\section{Power spectral density of an exponentially correlated resist edge}

\subsection{Premises and conventions}

A resist line runs along the $y$ axis. The displacement of one of its edges from the ensemble-mean position, measured in the plane of the wafer and at right angles to the line, is $h(y)$. Angle brackets denote the average over an ensemble of such edges. Three premises define the model.

\begin{enumerate}
\item[(P1)] Each realisation $h(y)$ is a real, single-valued, continuous function on the whole $y$ axis, and $\langle h(y)\rangle=0$.
\item[(P2)] The edge is stationary in the wide sense: the autocovariance $C(u)=\langle h(y)\,h(y+u)\rangle$ is finite and depends on the separation $u$ but not on the position $y$.
\item[(P3)] The autocovariance is exponential,
\begin{equation}
C(u)=\sigma^{2}\exp(-|u|/\xi),\qquad \sigma>0,\quad \xi>0 .
\label{eq:cov}
\end{equation}
\end{enumerate}

Setting $u=0$ gives $\langle h^{2}\rangle=\sigma^{2}$. The line-edge roughness is taken to be $\sigma$, that is, one standard deviation. The correlation length $\xi$ is the separation at which $C$ has fallen to $\sigma^{2}/e$.

The spatial frequency $f$ counts cycles per unit length, so that a component of frequency $f$ has the period $1/|f|$. The Fourier transform of a segment of length $L$ is
\begin{equation}
H_L(f)=\int_{0}^{L}h(y)\,e^{-2\pi i f y}\,dy ,
\label{eq:ft}
\end{equation}
and the mean periodogram $S_L$ and the power spectral density (PSD) $S$ are defined by
\begin{equation}
S_L(f)=\frac{\langle|H_L(f)|^{2}\rangle}{L},\qquad
S(f)=\lim_{L\to\infty}S_L(f).
\label{eq:def}
\end{equation}
This PSD is two-sided: $f$ runs over the whole real axis. Since $H_L$ has the dimension of length squared, $S$ has the dimension of length cubed.

\subsection{From the periodogram to the autocovariance}

Because $h$ is real, the complex conjugate of $H_L$ is obtained by reversing the sign of the exponent in Eq.~\eqref{eq:ft}. The squared modulus is then a double integral over two positions $y$ and $y'$. The Cauchy--Schwarz inequality gives $\langle|h(y)h(y')|\rangle\le\sigma^{2}$, and the domain of integration is finite, so Fubini's theorem allows the average to be taken under the integrals. With (P2),
\begin{equation}
S_L(f)=\frac{1}{L}\int_{0}^{L}\!\int_{0}^{L}C(y-y')\,e^{-2\pi i f(y-y')}\,dy\,dy' .
\label{eq:double}
\end{equation}
Replace $y$ by $u=y-y'$, a change of variables with unit Jacobian. At fixed $u$, with $|u|\le L$, both points lie on the segment when $y'$ is between $\max(0,-u)$ and $\min(L,L-u)$. This interval has the length $L-|u|$, and the integrand does not vary along it. Hence
\begin{equation}
S_L(f)=\int_{-L}^{L}\Bigl(1-\frac{|u|}{L}\Bigr)C(u)\,e^{-2\pi i f u}\,du .
\label{eq:triangle}
\end{equation}

To take the limit, compare Eq.~\eqref{eq:triangle} with the Fourier transform of $C$ over the whole axis. The weights of $C$ in the two integrals differ by $|u|/L$ for $|u|\le L$ and by $1$ for $|u|>L$. In both ranges the difference is at most $|u|/L$, so that
\begin{equation}
\Bigl|S_L(f)-\int_{-\infty}^{\infty}C(u)\,e^{-2\pi i f u}\,du\Bigr|
\le\frac{1}{L}\int_{-\infty}^{\infty}|u|\,C(u)\,du=\frac{2\sigma^{2}\xi^{2}}{L},
\label{eq:bound}
\end{equation}
where (P3) supplies the positivity of $C$ and the value of the last integral. The bound is independent of $f$ and vanishes as $L\to\infty$. The limit in Eq.~\eqref{eq:def} therefore exists, is approached uniformly in $f$, and equals
\begin{equation}
S(f)=\int_{-\infty}^{\infty}C(u)\,e^{-2\pi i f u}\,du .
\label{eq:wk}
\end{equation}
This is the Wiener--Khinchin relation for the present edge.

\subsection{Evaluation of the transform}

Insert Eq.~\eqref{eq:cov} into Eq.~\eqref{eq:wk} and split the integral at $u=0$, where $|u|$ changes form. In the negative half, replace $u$ by $-u$. With the abbreviation $a=1/\xi+2\pi i f$ and its complex conjugate $a^{*}$,
\begin{equation}
S(f)=\sigma^{2}\int_{0}^{\infty}\bigl(e^{-au}+e^{-a^{*}u}\bigr)\,du
=\sigma^{2}\Bigl(\frac{1}{a}+\frac{1}{a^{*}}\Bigr)
=\sigma^{2}\,\frac{a+a^{*}}{|a|^{2}} .
\label{eq:halves}
\end{equation}
The contributions from the upper limit vanish because the real part of $a$ is positive. Now $a+a^{*}=2/\xi$ and $|a|^{2}=\xi^{-2}+(2\pi f)^{2}$. Multiplying numerator and denominator by $\xi^{2}$ gives the result,
\begin{equation}
\boxed{\,S(f)=\frac{2\sigma^{2}\xi}{1+(2\pi f\xi)^{2}}\,}
\label{eq:psd}
\end{equation}
Equation~\eqref{eq:psd} holds at every real $f$ under (P1)--(P3). The derivation used the first and second moments of $h$ and made no assumption that the displacements are Gaussian. The spectrum is a Lorentzian: it is positive, even in $f$, and decreases monotonically with $|f|$. It is convenient to introduce a reduced frequency $q$ and a corner frequency $f_c$,
\begin{equation}
q=2\pi f\xi=\frac{f}{f_c},\qquad f_c=\frac{1}{2\pi\xi},
\label{eq:corner}
\end{equation}
so that $S=2\sigma^{2}\xi/(1+q^{2})$. At $f_c$ the spectrum has half of its value at zero frequency. The spatial period that belongs to the corner is $2\pi\xi$.

\subsection{Distribution of the variance over frequency}

A linear filter multiplies the PSD of a stationary process by the squared modulus of its transfer function. The variance passed by an ideal filter that transmits $f_1\le|f|\le f_2$ is thus the integral of $S$ over that band, in which positive and negative frequencies contribute equally. With $df=dq/(2\pi\xi)$ and the antiderivative $\arctan q$ of $1/(1+q^{2})$,
\begin{equation}
V(f_1,f_2)=2\int_{f_1}^{f_2}S(f)\,df
=\frac{2\sigma^{2}}{\pi}\bigl[\arctan(2\pi f_2\xi)-\arctan(2\pi f_1\xi)\bigr].
\label{eq:band}
\end{equation}
For $f_1=0$ and $f_2\to\infty$ the bracket tends to $\pi/2$, which gives the sum rule
\begin{equation}
\int_{-\infty}^{\infty}S(f)\,df=\sigma^{2}.
\label{eq:sum}
\end{equation}
The area under the spectrum is independent of $\xi$. A change of $\xi$ at fixed $\sigma$ therefore moves variance between frequencies and conserves its total. Since $\arctan 1=\pi/4$, Eq.~\eqref{eq:band} also gives $V(0,f_c)=\sigma^{2}/2$: the corner frequency divides the variance into equal halves.

The sum rule fixes the prefactor in other conventions. A one-sided density, whose integral over $f\ge0$ is $\sigma^{2}$, equals $2S(f)$ and has the value $4\sigma^{2}\xi$ at zero frequency. A two-sided density in the wavenumber $k=2\pi f$, whose integral over $k$ is $\sigma^{2}$, equals $S/(2\pi)$. All spectra below are in the convention of Eq.~\eqref{eq:def}.

\subsection{Plateau and tail}

For $|q|\ll1$ the denominator of Eq.~\eqref{eq:psd} tends to one, and the spectrum approaches the plateau
\begin{equation}
S_0=2\sigma^{2}\xi,\qquad 1-\frac{S(f)}{S_0}=\frac{q^{2}}{1+q^{2}} .
\label{eq:plateau}
\end{equation}
By Eq.~\eqref{eq:wk}, $S_0$ is the area under the autocovariance. The second relation shows that the spectrum lies below the plateau by a fraction smaller than $q^{2}$ at any nonzero frequency.

For $|q|\gg1$ the term $q^{2}$ dominates the denominator, and the spectrum approaches the tail $T/f^{2}$, with
\begin{equation}
T=\frac{\sigma^{2}}{2\pi^{2}\xi},\qquad 1-\frac{S(f)}{T/f^{2}}=\frac{1}{1+q^{2}} .
\label{eq:tail}
\end{equation}
The spectrum lies below this asymptote too, by a fraction smaller than $1/q^{2}$. The passage between the two regimes is described by the logarithmic slope, for $f>0$,
\begin{equation}
\frac{d\ln S}{d\ln f}=-\frac{2q^{2}}{1+q^{2}},
\label{eq:slope}
\end{equation}
which runs from $0$ on the plateau through $-1$ at the corner to $-2$ in the tail. The two asymptotes intersect where $f^{2}=T/S_0$, that is, at $f=f_c$. Forming the product and the quotient of $S_0$ and $T$ recovers both parameters of the edge:
\begin{equation}
\sigma^{2}=\pi\sqrt{S_0T},\qquad \xi=\frac{1}{2\pi}\sqrt{\frac{S_0}{T}} .
\label{eq:invert}
\end{equation}

The exponent of the tail can be traced to the behaviour of $C$ at the origin. Since $C$ is even, Eq.~\eqref{eq:wk} is twice the cosine transform over $u>0$. On that half-axis $C$ is smooth, and both $C$ and $C'$ vanish at infinity. Two integrations by parts, with $k=2\pi f\ne0$, give
\begin{equation}
S=2\int_{0}^{\infty}C(u)\cos ku\,du
=-\frac{2C'(0^{+})}{k^{2}}-\frac{2}{k^{2}}\int_{0}^{\infty}C''(u)\cos ku\,du .
\label{eq:parts}
\end{equation}
The function $C''=C/\xi^{2}$ is absolutely integrable, so the last integral tends to zero as $k\to\infty$ by the Riemann--Lebesgue lemma. The leading term is set by the one-sided slope $C'(0^{+})=-\sigma^{2}/\xi$ and equals $2\sigma^{2}/(\xi k^{2})=T/f^{2}$. The $f^{-2}$ tail is thus the Fourier image of the cusp of the autocovariance at zero separation. The same slope governs the mean-square difference between two nearby points of the edge,
\begin{equation}
\bigl\langle[h(y+u)-h(y)]^{2}\bigr\rangle=2\,[C(0)-C(u)]
=\frac{2\sigma^{2}}{\xi}\,|u|+O(u^{2}).
\label{eq:diff}
\end{equation}
The coefficient of $|u|$ is $4\pi^{2}T$, so the height of the tail measures the short-range variation of the edge.

\subsection{Segments of finite length}

The mean periodogram can be evaluated without passing to the limit. One integration by parts gives
\begin{equation}
\int_{0}^{L}\Bigl(1-\frac{u}{L}\Bigr)e^{-au}\,du=\frac{1}{a}-\frac{1-e^{-aL}}{a^{2}L},
\label{eq:finite}
\end{equation}
and $S_L$ in Eq.~\eqref{eq:triangle} is $2\sigma^{2}$ times the real part of this expression. At the Fourier frequencies $f_n=n/L$ of the segment, with $n$ an integer, $e^{-aL}=e^{-L/\xi}$ is real. Writing $a=(1+iq)/\xi$, the real part of $1/a$ is $\xi/(1+q^{2})$ and that of $1/a^{2}$ is $\xi^{2}(1-q^{2})/(1+q^{2})^{2}$. With $q_n=2\pi f_n\xi$, it follows that
\begin{equation}
S_L(f_n)=S(f_n)\Bigl[1-\frac{\xi}{L}\bigl(1-e^{-L/\xi}\bigr)\frac{1-q_n^{2}}{1+q_n^{2}}\Bigr].
\label{eq:SL}
\end{equation}
The factor $1-e^{-L/\xi}$ lies between zero and one, and the last fraction has a modulus of at most one. At each Fourier frequency the mean periodogram therefore differs from Eq.~\eqref{eq:psd} by a fraction smaller than $\xi/L$.

The case $n=0$ gives the plateau a meaning in real space. The mean position of the edge along the segment is $\bar h=H_L(0)/L$. Its variance over the ensemble is $S_L(0)/L$, so that
\begin{equation}
\sigma_m^{2}(L)=\langle\bar h^{2}\rangle
=\frac{2\sigma^{2}\xi}{L}\Bigl[1-\frac{\xi}{L}\bigl(1-e^{-L/\xi}\bigr)\Bigr].
\label{eq:mean}
\end{equation}
This tends to $\sigma^{2}$ for $L\ll\xi$ and approaches $S_0/L$ for $L\gg\xi$. The plateau thus determines how far the mean position of a long segment scatters. The variance within a segment, taken about the mean of that same segment, follows by expanding the square:
\begin{equation}
\sigma_{\mathrm{in}}^{2}(L)=\Bigl\langle\frac{1}{L}\int_{0}^{L}(h-\bar h)^{2}\,dy\Bigr\rangle
=\langle h^{2}\rangle-\langle\bar h^{2}\rangle=\sigma^{2}-\sigma_m^{2}(L).
\label{eq:within}
\end{equation}

\subsection{Line width}

A further premise carries the result over to the width of the line.

\begin{enumerate}
\item[(P4)] The two edges $h_1$ and $h_2$, measured in the same direction, each obey (P1)--(P3) with the same $\sigma$ and $\xi$. Their cross-covariance is $\langle h_1(y)\,h_2(y+u)\rangle=\rho\,C(u)$, with a constant $\rho$ between $-1$ and $1$.
\end{enumerate}

The deviation of the width from its mean is $w=h_2-h_1$. Its autocovariance consists of two terms $C(u)$ and, because $C$ is even, two equal cross terms $-\rho\,C(u)$. Equations~\eqref{eq:triangle} and \eqref{eq:wk} are linear in the autocovariance, so
\begin{equation}
C_w(u)=2(1-\rho)\,C(u),\qquad S_w(f)=2(1-\rho)\,S(f),\qquad
\langle\bar w^{2}\rangle=2(1-\rho)\,\sigma_m^{2}(L),
\label{eq:width}
\end{equation}
where $\bar w$ is the average of $w$ over the segment. For $\rho<1$ the width spectrum is a Lorentzian with the same corner frequency as the edge spectrum. The line-width roughness is $\sigma_w=\sigma\sqrt{2(1-\rho)}$.

\subsection{Two resists of equal roughness}

Let two resists A and B have edges with the same $\sigma$ and with correlation lengths $\xi_B=r\,\xi_A$, where $r>1$. With $q_A=2\pi f\xi_A$, Eq.~\eqref{eq:psd} gives
\begin{equation}
\frac{S_B(f)}{S_A(f)}=\frac{r\,(1+q_A^{2})}{1+r^{2}q_A^{2}} .
\label{eq:ratio}
\end{equation}
The derivative of this ratio with respect to $q_A^{2}$ is $r(1-r^{2})/(1+r^{2}q_A^{2})^{2}$, which is negative. The ratio therefore falls monotonically from $r$ on the plateau to $1/r$ in the tail, and the spectra cross once at positive frequency. Setting the ratio equal to one gives $r-1=r(r-1)\,q_A^{2}$, or $q_A^{2}=1/r$. The crossing frequency and the common value of the spectra there are
\begin{equation}
f_\times=\frac{1}{2\pi\sqrt{\xi_A\xi_B}},\qquad
S(f_\times)=\frac{2\sigma^{2}\xi_A\xi_B}{\xi_A+\xi_B} .
\label{eq:cross}
\end{equation}
Thus $f_\times$ is the geometric mean of the two corner frequencies. By Eq.~\eqref{eq:band}, the fractions of the variance that lie below it are
\begin{equation}
\frac{V_A(0,f_\times)}{\sigma^{2}}=\frac{2}{\pi}\arctan\frac{1}{\sqrt r},\qquad
\frac{V_B(0,f_\times)}{\sigma^{2}}=\frac{2}{\pi}\arctan\sqrt r .
\label{eq:fractions}
\end{equation}
For $r=3$ the two angles are $\pi/6$ and $\pi/3$, and the fractions are $1/3$ and $2/3$. Tripling the correlation length at fixed $\sigma$ moves one third of the variance from above $f_\times$ to below it.

\subsection{Numerical illustration}

Consider two model resists with $r=3$. The assumed parameters are $\sigma=1.5$~nm for both, $\xi_A=10$~nm, and uncorrelated edges, $\rho=0$; the results below belong to this model. Then $\xi_B=30$~nm, and both resists have the line-width roughness $\sigma_w=2.12$~nm. Table~\ref{tab:resists} evaluates the spectra, including their values at a high frequency $f_h=100~\mu\mathrm{m}^{-1}$, and the statistics of a short segment of length $\ell=50$~nm.

\begin{table}[ht]
\centering
\caption{Two model resists of equal $\sigma$ and threefold different $\xi$.}
\label{tab:resists}
\begin{tabular}{lccc}
\hline
Quantity & Equation & Resist A & Resist B\\
\hline
Plateau $S_0$ (nm$^{3}$) & \eqref{eq:plateau} & 45 & 135\\
Corner $f_c$ ($\mu$m$^{-1}$) & \eqref{eq:corner} & 15.9 & 5.31\\
Spectrum $S(f_h)$ (nm$^{3}$) & \eqref{eq:psd} & 1.11 & 0.379\\
Asymptote $T/f_h^{2}$ (nm$^{3}$) & \eqref{eq:tail} & 1.14 & 0.380\\
$\sqrt{V(0,f_\times)}$ (nm) & \eqref{eq:fractions} & 0.866 & 1.22\\
$\sigma_m(\ell)$ (nm) & \eqref{eq:mean} & 0.849 & 1.18\\
$\sigma_{\mathrm{in}}(\ell)$ (nm) & \eqref{eq:within} & 1.24 & 0.930\\
$\langle\bar w^{2}\rangle^{1/2}$ over $\ell$ (nm) & \eqref{eq:width} & 1.20 & 1.66\\
\hline
\end{tabular}
\end{table}

The spectra cross at $f_\times=9.19~\mu\mathrm{m}^{-1}$, a period of 109~nm, where both equal 33.75~nm$^{3}$. Resist B has the larger spectral density at longer periods and resist A at shorter ones. The ratio $S_B/S_A$ is $3$ at zero frequency and has fallen to 0.341 at $f_h$, compared with its limit of $1/3$.

Resist B has the higher plateau and the lower tail, and its spectrum crosses that of A once, at $f_\times$, midway between the two corner frequencies on a logarithmic scale. The figure shows Eq.~\eqref{eq:psd} for $\xi_A=10$~nm and $\xi_B=30$~nm at the same $\sigma=1.5$~nm. Each spectrum lies below its asymptotes $S_0$ and $T/f^{2}$, which meet at its corner frequency.

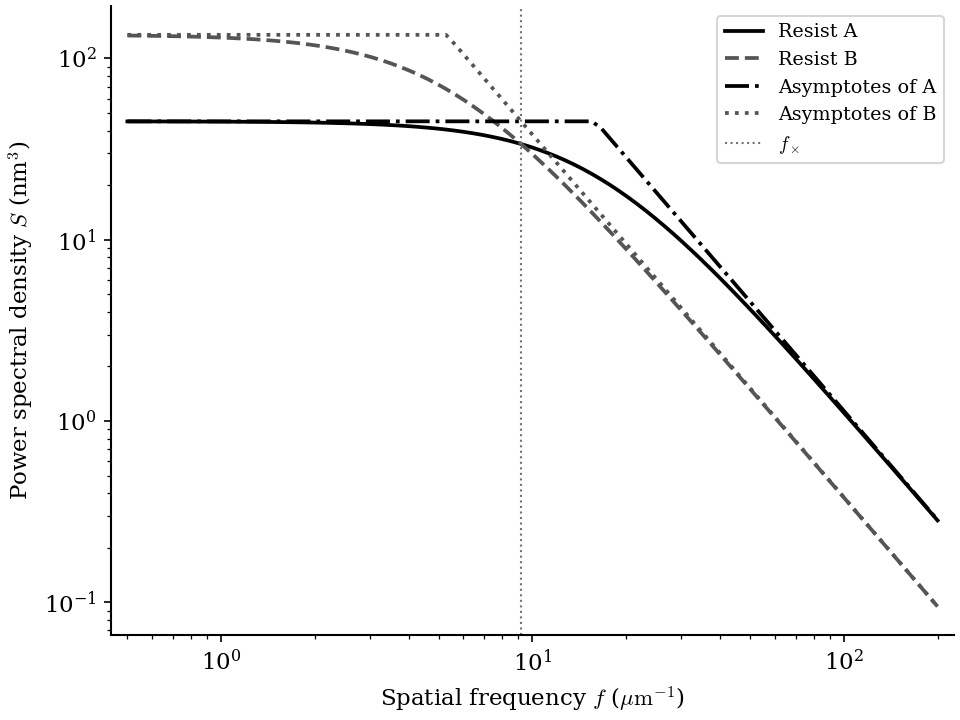

On a long segment, $L=2000$~nm, the mean periodogram at the Fourier frequencies differs from the Lorentzian by less than 0.50\,\% for A and 1.5\,\% for B. The roughness within such a segment is 1.49~nm for A and 1.48~nm for B, the latter smaller by only 0.99\,\%. The variances of the mean position, in contrast, stand in the ratio $\sigma_{m,B}^{2}/\sigma_{m,A}^{2}=2.97$, close to the ratio $3$ of the plateaus.

On the short segment the two resists divide the same total variance differently. Resist B is the smoother within the segment, with $\sigma_{\mathrm{in}}=0.930$~nm against 1.24~nm for A. Its mean width, however, scatters more from one realisation to another, with a standard deviation of 1.66~nm against 1.20~nm, larger by a factor of 1.39 although $\sigma$ and $\sigma_w$ are the same in both resists.